# Largest single-trap step in a transistor array

**Lecturer:** An active trap in a small transistor shifts the threshold voltage when it captures a carrier. Call the magnitude of that shift the trap's step. We want the largest step among all active traps of an array. The premises are these:

1. There are $M\ge 1$ active traps, with steps $X_1,\dots,X_M$.
2. The steps are independent.
3. Each step is exponentially distributed with the same mean $\eta>0$, so $P(X_i>x)=e^{-x/\eta}$ for $x\ge 0$.

Write $Z_M=\max(X_1,\dots,X_M)$, let $\ln$ be the natural logarithm, and let $H_M=1+\tfrac12+\dots+\tfrac1M$.

**Student:** Some transistors will hold two or three traps. Don't I have to add their steps?

**Lecturer:** The total threshold shift of a transistor is a different question. Here each trap is counted separately, so it doesn't matter which transistor it sits in.

## The distribution and the mean

**Student:** Then where do we start?

**Lecturer:** With the event $Z_M\le x$. It occurs when every step is at most $x$. By independence the probabilities multiply:

$$P(Z_M\le x)=\left(1-e^{-x/\eta}\right)^M,\qquad x\ge 0.$$

**Student:** To get the mean I would differentiate this and integrate $x$ times the density. Is there a shorter way?

**Lecturer:** A nonnegative number $Z$ equals the length of the interval of levels $x\ge0$ that lie below it. Thus $Z=\int_0^\infty \mathbf 1[Z>x]\,dx$, where the bracket is 1 if the condition holds and 0 otherwise. The integrand is nonnegative, so Tonelli's theorem lets us take the expectation inside:

$$E[Z_M]=\int_0^\infty P(Z_M>x)\,dx=\int_0^\infty\left[1-\left(1-e^{-x/\eta}\right)^M\right]dx.$$

Substitute $u=1-e^{-x/\eta}$. Then $x=-\eta\ln(1-u)$ and $dx=\eta\,du/(1-u)$, and $u$ runs from 0 to 1:

$$E[Z_M]=\eta\int_0^1\frac{1-u^M}{1-u}\,du
=\eta\sum_{k=0}^{M-1}\int_0^1u^k\,du
=\eta\sum_{k=1}^{M}\frac1k=\eta H_M.$$

The middle step is the finite geometric sum $(1-u^M)/(1-u)=1+u+\dots+u^{M-1}$.

**Student:** Let me test it with two traps. The smaller step exceeds $x$ when both do, with probability $e^{-2x/\eta}$, so its mean is $\eta/2$. The two steps together have mean $2\eta$. That leaves $3\eta/2$ for the larger one.

**Lecturer:** And $H_2=1+\tfrac12=\tfrac32$, in agreement.

## Why the logarithm needs a constant

**Student:** I have a quicker estimate for many traps. The expected number of steps above $x$ is $Me^{-x/\eta}$. Setting it to one gives $x=\eta\ln M$. Why isn't that the mean of the largest step?

**Lecturer:** Evaluate the distribution at that level:

$$P(Z_M\le\eta\ln M)=\left(1-\frac1M\right)^M\longrightarrow e^{-1}\qquad(M\to\infty).$$

Your level is therefore exceeded with a probability that tends to $1-e^{-1}$, or 0.632. It marks a certain quantile of the distribution. The mean follows from comparing $H_M$ with $\ln M$.

Let $a_k=H_k-\ln k$. From one $k$ to the next this changes by

$$a_k-a_{k+1}=\ln\frac{k+1}{k}-\frac1{k+1}=\int_k^{k+1}\left(\frac1t-\frac1{k+1}\right)dt.$$

Inside the interval, $1/t$ lies between $1/(k+1)$ and $1/k$. Hence

$$0<a_k-a_{k+1}<\frac1k-\frac1{k+1}.$$

The right-hand sides, summed from $k=M$ to infinity, telescope to $1/M$. The decreases of $a_k$ therefore have a finite sum, and $a_k$ converges. Its limit is Euler's constant $\gamma$, with value 0.577. The same sum gives

$$0<H_M-\ln M-\gamma<\frac1M.$$

Multiplying by $\eta$, we get

$$E[Z_M]=\eta(\ln M+\gamma)+r_M,\qquad 0<r_M<\frac{\eta}{M}.$$

**Student:** So "approaching" means that the difference itself goes to zero, and not merely that the ratio goes to one?

**Lecturer:** Yes, the bound on $r_M$ proves the stronger statement.

## The standard deviation

**Student:** The mean grows without limit. Why should the standard deviation settle at a finite value?

**Lecturer:** Let us find the whole distribution in a form that shows it. Take the moment generating function in the dimensionless variable $Z_M/\eta$, for $s<1$. Differentiating the distribution function gives the density

$$f_M(x)=\frac M\eta\left(1-e^{-x/\eta}\right)^{M-1}e^{-x/\eta}.$$

With the same $u$ as before, $f_M(x)\,dx=Mu^{M-1}du$ and $e^{sx/\eta}=(1-u)^{-s}$. The result is a beta integral:

$$E\left[e^{sZ_M/\eta}\right]=M\int_0^1u^{M-1}(1-u)^{-s}\,du
=\frac{\Gamma(M+1)\,\Gamma(1-s)}{\Gamma(M+1-s)}.$$

Now apply $\Gamma(z+1)=z\,\Gamma(z)$ repeatedly to the denominator, which gives $\Gamma(M+1-s)=(M-s)\cdots(2-s)(1-s)\,\Gamma(1-s)$. The factor $\Gamma(1-s)$ cancels:

$$E\left[e^{sZ_M/\eta}\right]=\prod_{k=1}^M\frac{k}{k-s}=\prod_{k=1}^M\frac1{1-s/k}.$$

**Student:** I see a product, but what does it tell me about the spread?

**Lecturer:** An exponential variable $T_k$ of mean $\eta/k$ has $E[e^{sT_k/\eta}]=1/(1-s/k)$. For independent variables the generating functions multiply. A generating function that is finite in an interval around $s=0$ determines the distribution. Therefore $Z_M$ has the same distribution as

$$T_1+T_2+\dots+T_M,\qquad T_k\ \text{independent, exponential, of mean }\eta/k.$$

**Student:** Where would such pieces come from physically? I have $M$ traps, each with mean $\eta$, not means $\eta/k$.

**Lecturer:** Raise a level from zero and watch it pass the steps one by one. Suppose $k$ steps still lie above it. The exponential distribution has no memory, so the excess of each of these steps over the level is again exponential with mean $\eta$. The smallest of $k$ such excesses exceeds $x$ with probability $e^{-kx/\eta}$, and so has mean $\eta/k$. The level thus climbs by intervals of mean $\eta/M$, then $\eta/(M-1)$, and finally $\eta$, when it reaches the largest step.

The variance of an exponential variable is the square of its mean, and variances of independent variables add. So

$$\sigma_M^2=\operatorname{Var}(Z_M)=\eta^2\sum_{k=1}^M\frac1{k^2}.$$

Euler's sum $\sum_{k=1}^\infty 1/k^2=\pi^2/6$ gives the limit

$$\sigma_M\longrightarrow\frac{\pi\eta}{\sqrt6}\qquad(M\to\infty).$$

**Student:** How fast does it get there?

**Lecturer:** The missing terms satisfy $\sum_{k>M}1/k^2<\int_M^\infty dt/t^2=1/M$. The variance is therefore below its limit by less than $\eta^2/M$. This also answers your first question about the spread: the means $\eta/k$ have a divergent sum, while their squares have a convergent one.

These two sums set the mean and the standard deviation of $Z_M$, plotted here in units of $\eta$ against the fixed number of traps $M$, with smooth curves drawn through the values at integer $M$. The mean keeps climbing and soon merges with $\ln M+\gamma$, while the standard deviation levels off just below $\pi/\sqrt6$, or 1.28.

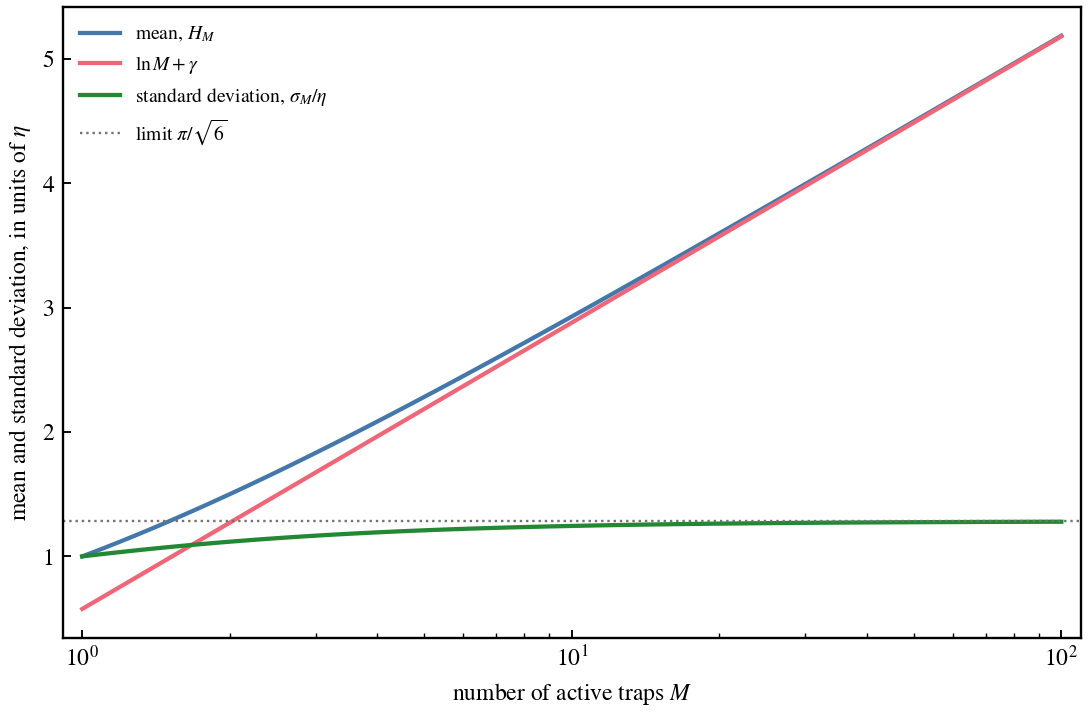

## When the number of traps is random

**Student:** Here I must object. The array has one active trap per transistor *on average*. Nobody hands me a fixed $M$.

**Lecturer:** Then we replace premise 1. Let the trap counts of the $n$ transistors be independent Poisson variables of mean $\nu$, independent of the steps. Sums of independent Poisson variables are Poisson, so the total count $N$ is Poisson with mean $\Lambda=n\nu$. Let $Z$ be the largest step, with $Z=0$ if $N=0$. Averaging the fixed-number result over $N$ gives, for $x\ge0$,

$$P(Z\le x)=\sum_{m=0}^\infty e^{-\Lambda}\frac{\Lambda^m}{m!}\left(1-e^{-x/\eta}\right)^m
=\exp\left(-\Lambda e^{-x/\eta}\right).$$

**Student:** That is neater than the fixed-number formula. Do the mean and standard deviation survive?

**Lecturer:** Let $W$ be an exponential variable of mean 1, and define $V=\eta\ln(\Lambda/W)$. The condition $V\le x$ is the same as $W\ge\Lambda e^{-x/\eta}$, which has probability $\exp(-\Lambda e^{-x/\eta})$. So $V$ has the distribution function of $Z$ at every $x\ge0$. Since $Z$ cannot be negative, $Z$ is distributed as $\max(0,V)$.

First take $V$. For $s<1$,

$$E\left[e^{sV/\eta}\right]=\Lambda^s\int_0^\infty w^{-s}e^{-w}\,dw=\Lambda^s\,\Gamma(1-s).$$

The first two derivatives of its logarithm at $s=0$ are the mean and variance of $V/\eta$. With $\psi=\Gamma'/\Gamma$, and the known values $\psi(1)=-\gamma$ and $\psi'(1)=\pi^2/6$,

$$E[V]=\eta(\ln\Lambda+\gamma),\qquad \operatorname{Var}(V)=\frac{\pi^2\eta^2}{6}.$$

**Student:** But you have replaced $Z$ by a variable that can be negative. What does cutting it off at zero cost?

**Lecturer:** Let $D=\max(0,V)-V$. It vanishes for $W\le\Lambda$ and equals $\eta\ln(W/\Lambda)$ for $W>\Lambda$. Since $\ln(w/\Lambda)\le(w-\Lambda)/\Lambda$,

$$0<E[D]\le\frac{\eta}{\Lambda}\int_\Lambda^\infty(w-\Lambda)e^{-w}\,dw=\frac{\eta\,e^{-\Lambda}}{\Lambda},$$

$$E[D^2]\le\frac{\eta^2}{\Lambda^2}\int_\Lambda^\infty(w-\Lambda)^2e^{-w}\,dw=\frac{2\eta^2e^{-\Lambda}}{\Lambda^2}.$$

The mean of $Z$ is $E[V]+E[D]$. The standard deviation obeys the triangle inequality, so adding $D$ to $V$ changes it by at most $\sqrt{E[D^2]}$. Hence

$$E[Z]=\eta(\ln\Lambda+\gamma)+E[D],\qquad
\left|\sigma_Z-\frac{\pi\eta}{\sqrt6}\right|\le\frac{\sqrt2\,\eta\,e^{-\Lambda/2}}{\Lambda}.$$

**Student:** So if $\Lambda$ happens to be an integer $M$, how far apart are the means for a random and a fixed number of traps?

**Lecturer:** Both exceed $\eta(\ln M+\gamma)$, and both do so by less than $\eta/M$. They therefore differ by less than $\eta/M$.

## A level with a stated probability

**Student:** May I read the mean plus or minus one standard deviation as a symmetric interval around the typical outcome?

**Lecturer:** The distribution is not symmetric. Use its quantiles instead. Setting $P(Z\le x_q)=q$ and solving for the level gives

$$x_q=\eta\ln\frac{\Lambda}{\ln(1/q)},\qquad e^{-\Lambda}\le q<1.$$

For $\Lambda>\ln2$ the median is $\eta(\ln\Lambda-\ln\ln2)$. The mean lies above it by at least $\eta(\gamma+\ln\ln2)$, which is 0.211 times $\eta$.

**Student:** And if I double the array at the same trap density?

**Lecturer:** Then $\Lambda$ doubles, and each quantile that lies in the allowed range for both arrays rises by $\eta\ln2$. The added amount does not depend on the size you started from.

## The 1 Mbit SRAM array

**Student:** Let me put in numbers. I take 1 Mbit as $2^{20}$ cells, with six transistors per cell and $\nu=1$ active trap per transistor on average.

**Lecturer:** For the step size, use an assumed mean of $\eta=$ 3 mV, the same for all six transistors of a cell. The voltages we find are then results of this model.

**Student:** The mean number of traps is $\Lambda=6\times2^{20}$, or 6.29 × 10⁶, and $\ln\Lambda$ is 15.65. I find:

| Quantity | Formula | Value |
|---|---|---|
| Expected largest step | $\eta(\ln\Lambda+\gamma)$ | 48.7 mV |
| Standard deviation | $\pi\eta/\sqrt6$ | 3.85 mV |
| Level not exceeded with probability 0.95 | $\eta\ln[\Lambda/\ln(1/q)]$ | 55.9 mV |
| Rise of a quantile on doubling the array | $\eta\ln2$ | 2.08 mV |

**Lecturer:** What have you dropped from the mean?

**Student:** The term $E[D]$, which is below $\eta/\Lambda$, or 4.77 × 10⁻¹⁰ V. The expected largest step in the array is thus 16.2 times the mean step, while its standard deviation is 1.28 times the mean step.